SOLUTION KEY: WORK OF ADHESION OF A RESIST ON A PRIMED UNDERLAYER, IMMERSED IN DEVELOPER

QUESTION (20 marks)

A model methacrylate resist film f lies on an organic antireflective coating s. The coating was primed before the resist was applied. The stack is immersed in a developer l, modelled on butyl acetate. Each phase i has a surface energy made of a dispersive and a polar component,

γ_i = γ_i^d + γ_i^p.

All components below are assumed parameters of the model, in mJ/m².

Film f: dispersive 30, polar 10
Primed coating s: dispersive 26, polar 1
Developer l: dispersive 21, polar 4

(a) Derive the work W per unit area needed to separate f from s when the liquid fills the gap. (6 marks)
(b) Evaluate W and decide whether undercut of the resist is thermodynamically favoured. (4 marks)
(c) Before priming, the coating has the same dispersive component and an assumed polar component of 6 mJ/m². Find W for the unprimed coating, and the polar component at which W changes sign. (5 marks)
(d) A resist line is 40 nm wide. Find the free energy change per unit length when the line is released completely. (5 marks)

PREMISES AND CONVENTIONS

1. Dispersive components interact with dispersive components, and polar with polar. Each interaction follows the geometric mean. The work of adhesion of phases i and j in vacuum is therefore

A_ij = 2√(γ_i^d γ_j^d) + 2√(γ_i^p γ_j^p).

2. The interfaces are flat, and the liquid layer in the gap is thick enough for each of its two faces to have its full interfacial energy.
3. Temperature, pressure and the six components stay fixed during separation. The film neither dissolves nor swells, and elastic energy is left out.
4. W is positive when work must be supplied, and negative when separation lowers the free energy.

WRONG ATTEMPT (its formula, its number and its verdict are all false)

"The surface energy of each phase is the sum of its components. The geometric mean then gives the work of adhesion of two phases in vacuum:

(W1) A'_ij = 2√[(γ_i^d + γ_i^p)(γ_j^d + γ_j^p)] = 2√(γ_i γ_j).

The interfacial energy is what remains of the two surface energies after adhesion:

(W2) γ'_ij = γ_i + γ_j − A'_ij = (√γ_i − √γ_j)².

Separation in the liquid creates the interfaces fl and sl and removes fs:

(W3) W' = γ'_fl + γ'_sl − γ'_fs = 2(√γ_f − √γ_l)(√γ_s − √γ_l).

The totals are γ_f = 40, γ_s = 27 and γ_l = 25 mJ/m². Hence

(W4) W' = 0.520 mJ/m².

This is positive, so the primed coating holds the resist and undercut is not favoured."

THE SYMPTOM

The question supplies six components, yet W' depends on three sums. Any other division of γ_s into dispersive and polar parts would leave W' unchanged. Premise 1 treats the two parts differently, so this indifference calls for a test.

Take a purely dispersive phase 1, with γ_1^d = A and γ_1^p = 0, and a purely polar phase 2, with γ_2^d = 0 and γ_2^p = B. They have no component in common. Premise 1 gives

A_12 = 2√(A·0) + 2√(0·B) = 0.

Line (W1) gives instead

A'_12 = 2√(AB),

which is positive whenever A and B are positive. The attempt has created an attraction that its own premises exclude.

THE FAULTY LINE

The fault is in (W1). Multiplying out the bracket under its root gives

(γ_i^d + γ_i^p)(γ_j^d + γ_j^p) = γ_i^d γ_j^d + γ_i^p γ_j^p + γ_i^d γ_j^p + γ_i^p γ_j^d.

The last two products pair a dispersive component with a polar one. Premise 1 contains no such pairs. It also requires a separate root for each like pair, followed by a sum of the roots. Lines (W2) to (W4) follow correctly from (W1), and they carry its fault to the end.

MENDED DERIVATION, PART (a)

Write the roots of the components as

a_i = √(γ_i^d), b_i = √(γ_i^p).

Then γ_i = a_i² + b_i², and premise 1 reads

A_ij = 2a_i a_j + 2b_i b_j.

The interfacial energy is

γ_ij = γ_i + γ_j − A_ij
= a_i² + a_j² − 2a_i a_j + b_i² + b_j² − 2b_i b_j
= (a_i − a_j)² + (b_i − b_j)².

Separation of unit area removes one interface fs and creates one interface fl and one interface sl. Thus

W = γ_fl + γ_sl − γ_fs.

The dispersive part of this sum is

(a_f − a_l)² + (a_s − a_l)² − (a_f − a_s)²
= 2a_l² − 2a_f a_l − 2a_s a_l + 2a_f a_s
= 2(a_f − a_l)(a_s − a_l).

The polar part has the same form with b in place of a. The result is

W = 2[(a_f − a_l)(a_s − a_l) + (b_f − b_l)(b_s − b_l)].

Each bracket compares roots of one kind. A term is negative when the root of the liquid lies between those of film and substrate, and positive when it lies outside that interval.

The sign of the whole sum has a geometric form. Represent each phase by the point (a_i, b_i) in a plane, and let m be the midpoint between f and s. Completing the squares gives

W = 2[(a_l − a_m)² + (b_l − b_m)²] − γ_fs/2,

with a_m = (a_f + a_s)/2 and b_m = (b_f + b_s)/2. Since √γ_fs is the distance between the points f and s, W is negative exactly when the liquid point lies inside the circle that has the segment fs as its diameter.

Marks: 2 for separate roots in A_ij, 2 for the interfacial energy balance, 2 for the factored result.

PART (b): THE PRIMED COATING

Roots are quoted as pure numbers, after division of each component by 1 mJ/m².

Film: a_f = 5.4772, b_f = 3.1623
Primed coating: a_s = 5.0990, b_s = 1.0000
Developer: a_l = 4.5826, b_l = 2.0000

The two contributions to W are

dispersive: 2(a_f − a_l)(a_s − a_l) = 0.924 mJ/m²,
polar: 2(b_f − b_l)(b_s − b_l) = −2.32 mJ/m².

Their sum is

W = −1.40 mJ/m².

The polar root of the developer lies between those of the film and the primed coating, which makes the polar term negative. This term outweighs the positive dispersive one.

The interfacial energies give the same answer by the other route:

γ_fl = 2.15 mJ/m²,
γ_sl = 1.27 mJ/m²,
γ_fs = 4.82 mJ/m².

The interface fs costs more than the two interfaces that replace it. The circle agrees as well: the liquid point lies 0.710 from the midpoint m, and the radius is 1.10.

Since W < 0, undercut lowers the free energy under the stated premises. The calculation contains no time, so it fixes the favoured direction and not the rate.

Marks: 2 for the two terms, 1 for their sum, 1 for the verdict.

PART (c): WHAT PRIMING CHANGES

Let b_u be the polar root of the unprimed coating. Film, developer and dispersive component of the coating are unchanged, so subtraction of the two works gives

W_u − W = 2(b_f − b_l)(b_u − b_s).

Here b_f > b_l and b_u > b_s, so the difference is positive. For the unprimed coating

W_u = 1.97 mJ/m².

This is positive: separation from the unprimed coating costs work. In this model, priming reverses the sign by lowering the polar component of the coating.

The sign changes where W = 0. Solving the result of part (a) for the polar root of the coating gives

b* = b_l − (a_f − a_l)(a_s − a_l)/(b_f − b_l).

For the present data b* is positive, and its square is the critical polar component:

γ* = (b*)² = 2.57 mJ/m².

Because b_f > b_l, W rises with the polar root of the coating. Undercut is therefore favoured for a polar component below γ*, and disfavoured above it. The primed value of 1 mJ/m² lies below γ*, and the unprimed value of 6 mJ/m² lies above it.

Marks: 2 for W_u, 2 for γ*, 1 for the side on which undercut is favoured.

PART (d): RELEASE OF ONE LINE

Let the liquid advance a distance x under each of the two edges of a line of width w. The separated area per unit length is 2x, so

ΔG/L = 2Wx, for 0 ≤ x ≤ w/2.

At x = w/2 the two fronts meet, and the line is released:

ΔG/L = Ww = −5.60 × 10⁻¹¹ J/m.

The end faces of the line are left out, as the result is stated per unit length. The negative sign means that the free energy falls steadily as the two fronts advance.

Marks: 2 for the separated area, 2 for the value, 1 for the meaning of the sign.

SIZE OF THE ERROR

The attempt and the mended solution compare as follows.

Attempt: W' = 0.520 mJ/m², undercut not favoured (false)
Mended: W = −1.40 mJ/m², undercut favoured

The error is

W' − W = 1.92 mJ/m²,

which is 1.37 times the magnitude of the correct work. The sign is wrong too, and with it the verdict.

The origin of the error can be followed interface by interface. Define the shortfall of the attempt's interfacial energy,

D_ij = γ_ij − γ'_ij = 2[√(γ_i γ_j) − a_i a_j − b_i b_j].

It cannot be negative, because

γ_i γ_j − (a_i a_j + b_i b_j)² = (a_i b_j − b_i a_j)² ≥ 0.

The attempt thus never overstates an interfacial energy. For the three interfaces here,

D_fs = 3.55 mJ/m²,
D_fl = 0.397 mJ/m²,
D_sl = 1.23 mJ/m².

The interface fs enters W with a minus sign and the other two with a plus sign. Hence

W' − W = D_fs − D_fl − D_sl.

The shortfall at the interface between film and primed coating exceeds the other two together, and so the attempt overstates the work of separation.

The same identity shows when the slip does no harm. If the ratio b_i/a_i is equal for all three phases, every D_ij vanishes and W' = W. The phases of this question have different ratios.

The slip also spoils part (c). Since γ_f > γ_l, line (W3) can give a negative W' when γ_s < γ_l, and not otherwise. But the dispersive component of the coating, 26 mJ/m², already exceeds the total γ_l = 25 mJ/m². The attempt would therefore predict a positive work for every polar component of the coating, down to zero, and would miss the critical value γ* altogether.

The mended work W changes sign at γ* = 2.57 mJ/m², while the attempt's W' stays positive throughout the plotted range. Both are plotted against the polar component of the coating, with its dispersive component held at 26 mJ/m² and the components of film and developer as given in the question.

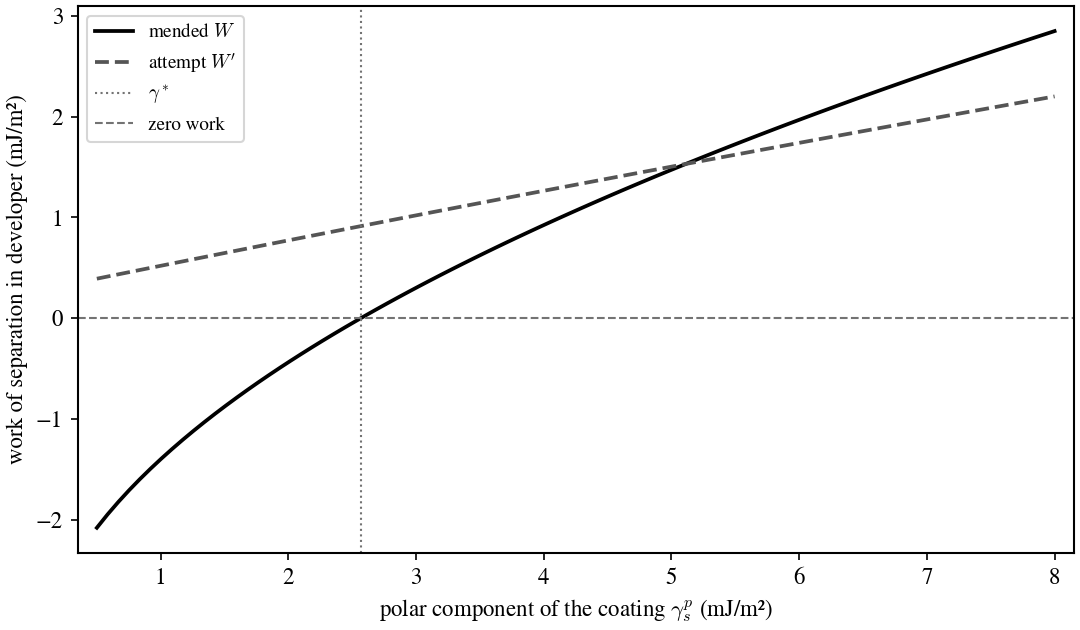

For the line in part (d), the attempt gives W'w = 2.08 × 10⁻¹¹ J/m, an energy cost in place of the energy gain found above.

Marking of the slip: a script that contains (W1) loses the 2 marks for separate roots in part (a) and the mark for the verdict in part (b). Later steps that follow correctly from its own formula earn their method marks.

FINAL ANSWERS

(a) W = 2[(a_f − a_l)(a_s − a_l) + (b_f − b_l)(b_s − b_l)], with a_i = √(γ_i^d) and b_i = √(γ_i^p)
(b) W = −1.40 mJ/m²; undercut is thermodynamically favoured
(c) W_u = 1.97 mJ/m²; the sign changes at a polar component of 2.57 mJ/m²
(d) ΔG/L = −5.60 × 10⁻¹¹ J/m